Full-melt fluence threshold in excimer-laser annealing

A film of thickness d on a thick substrate is just fully molten at the end of the time t it spends at its melting point when the incident fluence is F_th, given by

(1 − R) F_th = d ρ [c ΔT + H] + 2 e ΔT √(t/π), with ΔT = T_m − T₀.

The first term is the heat that brings the film to the melting point and melts it. The second is the heat that the substrate takes up meanwhile.

Symbols and conventions

F is the incident pulse energy per area, and R is the reflected fraction of that energy, averaged over the pulse. The film has density ρ, specific heat c and latent heat of melting H per mass. T₀ is the preheat temperature of film and substrate, and T_m is the melting temperature.

The substrate has conductivity k, density ρ_s and specific heat c_s. Its diffusivity is D = k/(ρ_s c_s) and its effusivity is e = √(k ρ_s c_s), so that ρ_s c_s √D = e. Depth x is counted from the film-substrate interface into the substrate.

Time τ starts when the film reaches T_m. This first heating is taken as instantaneous, so the substrate is still at T₀ at τ = 0. From τ = 0 to τ = t the film stays at T_m while its molten mass fraction f rises from 0. Absorption ends at τ = t. The threshold is the fluence for which f(t) = 1.

First derivation: the stored energy at time t

This route adds up where the energy is at the end of the hold. It needs the temperature profile in the substrate, but no heat flux.

Step 1. Energy conservation. All light that is not reflected is absorbed in the film, and no heat leaves through the top surface. Hence

(1 − R) F = (heat gained by the film) + (heat gained by the substrate).

Step 2. The film. Its mass per area is d ρ. Heating it from T₀ to T_m takes d ρ c ΔT, and melting all of it takes d ρ H. At threshold the film has gained d ρ [c ΔT + H].

Step 3. The substrate profile. The temperature rise θ(x, τ) obeys

∂θ/∂τ = D ∂²θ/∂x²,

with θ(0, τ) = ΔT, θ(x, 0) = 0 and θ → 0 at great depth. These conditions contain no fixed length, so the profile depends on depth through the ratio η = x/(2√(Dτ)). Put θ = ΔT g(η). Then

∂θ/∂τ = −ΔT η g′/(2τ) and D ∂²θ/∂x² = ΔT g″/(4τ).

Equating the two gives g″ + 2η g′ = 0, so g′ is proportional to exp(−η²). With g(0) = 1 and g(∞) = 0,

g′ = −(2/√π) exp(−η²) and g = erfc(η).

Step 4. The heat in the substrate. At τ = t it is

Q = ρ_s c_s ∫₀^∞ θ dx = 2 ρ_s c_s √(Dt) ΔT ∫₀^∞ erfc(η) dη.

Integration by parts gives

∫₀^∞ erfc(η) dη = (2/√π) ∫₀^∞ η exp(−η²) dη = 1/√π.

Since ρ_s c_s √D = e, the stored heat is Q = 2 e ΔT √(t/π).

Step 5. The sum of the film heat from step 2 and Q from step 4 is the stated threshold.

Second derivation: the power balance during the hold

This route follows the power through the film and finds the total heat lost directly from the interface temperature. It does not solve for the profile under a fixed interface temperature.

Step 1. The film. A first burst of absorbed energy d ρ c ΔT raises the film to T_m at τ = 0. During the hold, the absorbed power per area I(τ) melts material and supplies the flux q(τ) into the substrate:

I(τ) = d ρ H df/dτ + q(τ).

Integrate from 0 to t, with f(0) = 0 and f(t) = 1, and add the burst:

(1 − R) F_th = d ρ [c ΔT + H] + Q, where Q = ∫₀^t q(τ) dτ.

Step 2. Response of the substrate to a short heat pulse. Let heat J per area enter at x = 0 at time zero. The temperature rise afterwards is

J exp(−x²/(4Dτ)) / (ρ_s c_s √(πDτ)).

This function satisfies the heat equation, has zero slope at x = 0 for τ > 0, and holds the total heat J. At the interface its value is J/(e√(πτ)).

Step 3. Superposition. The heat equation is linear, so the flux q(s) during all earlier times s produces the interface rise

θ(0, τ) = [1/(e√π)] ∫₀^τ q(s)/√(τ − s) ds.

Step 4. Extract Q. Divide both sides by √(t − τ) and integrate over τ from 0 to t. On the right, exchange the order of integration. The inner integral becomes

∫ₛ^t dτ/√((t − τ)(τ − s)) = ∫₀¹ du/√(u(1 − u)) = π,

where τ = s + (t − s)u, and u = sin²φ gives the last value. The right side is therefore √π Q/e, and

Q = (e/√π) ∫₀^t θ(0, τ)/√(t − τ) dτ.

Step 5. Insert the hold. With θ(0, τ) = ΔT the integral is 2ΔT√t. Hence Q = 2 e ΔT √(t/π), and step 1 becomes the stated threshold.

Differentiating Q gives the flux q(τ) = e ΔT/√(πτ). An absorbed power I(τ) = d ρ H/t + e ΔT/√(πτ) after the burst therefore keeps the film at T_m and makes f rise linearly from 0 to 1. This is one pulse shape that fulfils the premises.

What each route assumes

Both routes share these premises:
• Heat flows in one dimension, and the film has a uniform temperature.
• All light that is not reflected is absorbed in the film, and the top surface loses no heat.
• The film-substrate contact has no thermal resistance.
• c, ρ, k, ρ_s and c_s are constant, and the substrate does not melt.
• The substrate is a uniform half-space.
• Melting proceeds at T_m, without superheating.

The first route further uses a constant interface temperature from τ = 0 onward, because the similarity profile rests on it. It does not use the course of the absorbed power or of the molten fraction.

The second route further uses superposition and an integrable flux q, which permits the exchange of integrals. Its formula for Q in step 4 holds for any interface history that such a flux produces. The constant temperature enters in step 5.

That formula shows what a finite heating time changes. Let the film temperature rise linearly from T₀ to T_m during a time t_h, and then stay at T_m for the time t. With time counted from the start of heating, the integral gives

Q = [4 e ΔT/(3√π t_h)] [(t + t_h)^(3/2) − t^(3/2)].

For t_h → 0 this returns 2 e ΔT √(t/π).

Worked example: a 50 nm film preheated to 400 °C

The example is a model semiconductor film on a model insulating substrate. All its material parameters are assumed:
• Film: T_m = 1700 K, ρ = 2300 kg/m³, c = 900 J/(kg K), H = 1.8 × 10⁶ J/kg, R = 0.5.
• Substrate: k = 1.5 W/(m K), ρ_s = 2200 kg/m³, c_s = 1000 J/(kg K).
• Hold time: t = 50 ns, also assumed.

The temperature step is ΔT = 1027 K, and the effusivity is e = 1820 J/(m² K s^½). The absorbed energy divides as follows:
• Heating the film, d ρ c ΔT: 10.6 mJ/cm²
• Melting the film, d ρ H: 20.7 mJ/cm²
• Heating the substrate, Q: 47.1 mJ/cm²
• Total absorbed: 78.4 mJ/cm²

Division by 1 − R gives the incident threshold F_th = 157 mJ/cm². In this model the substrate takes more than half of the absorbed energy.

The substrate heat Q overtakes the heat for warming and melting the film at a hold time of 22.2 ns. Both shares and their sum, the absorbed energy at threshold, are plotted against t on logarithmic axes for the 50 nm film preheated to 400 °C, with the material parameters above. For short holds the total approaches the constant film share, and for long holds it approaches Q, which grows as √t.

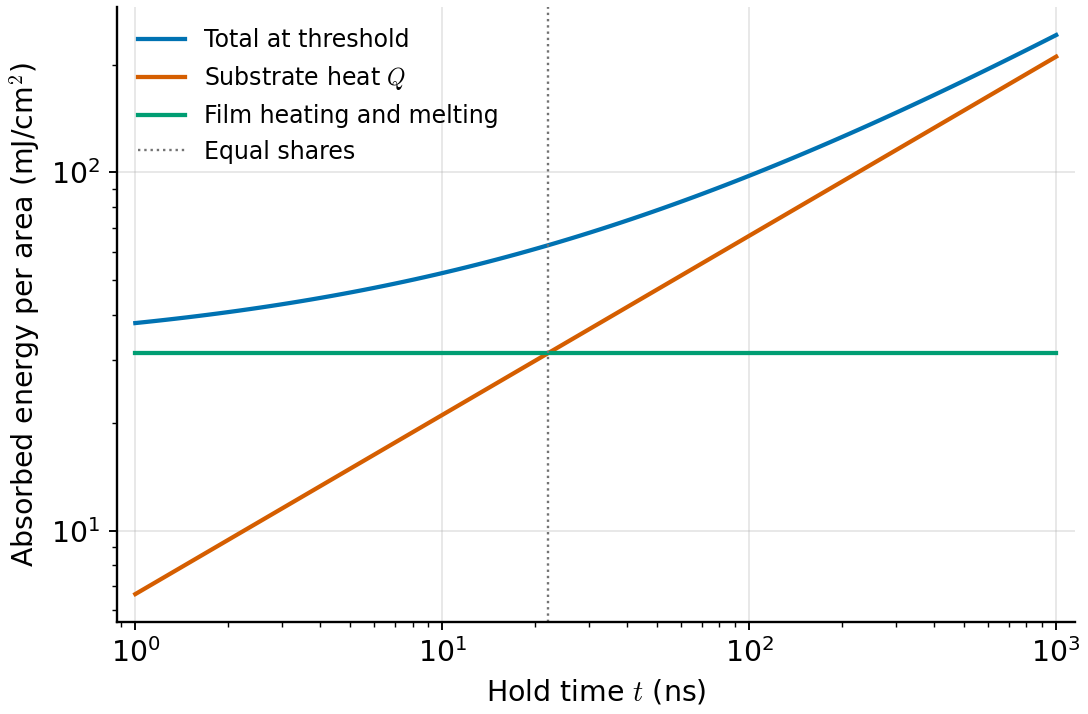

Three consequences help in setting up the process model:

1. Preheating. At fixed t and R, F_th falls linearly as T₀ rises. The slope is [d ρ c + 2e√(t/π)]/(1 − R), which here lowers the threshold by 11.2 mJ/cm² for each 100 K of added preheat.

2. Partial melting. At the same hold time and R, the energy balance with f(t) below 1 gives f(t) = 1 − (1 − R)(F_th − F)/(d ρ H). The fluence interval from f(t) = 0 to f(t) = 1 has the width d ρ H/(1 − R), here 41.4 mJ/cm².

3. Heating time. With an assumed linear heating time t_h = 10 ns before the same hold, the threshold becomes 161 mJ/cm², which is 2.9 % above the value for instantaneous heating.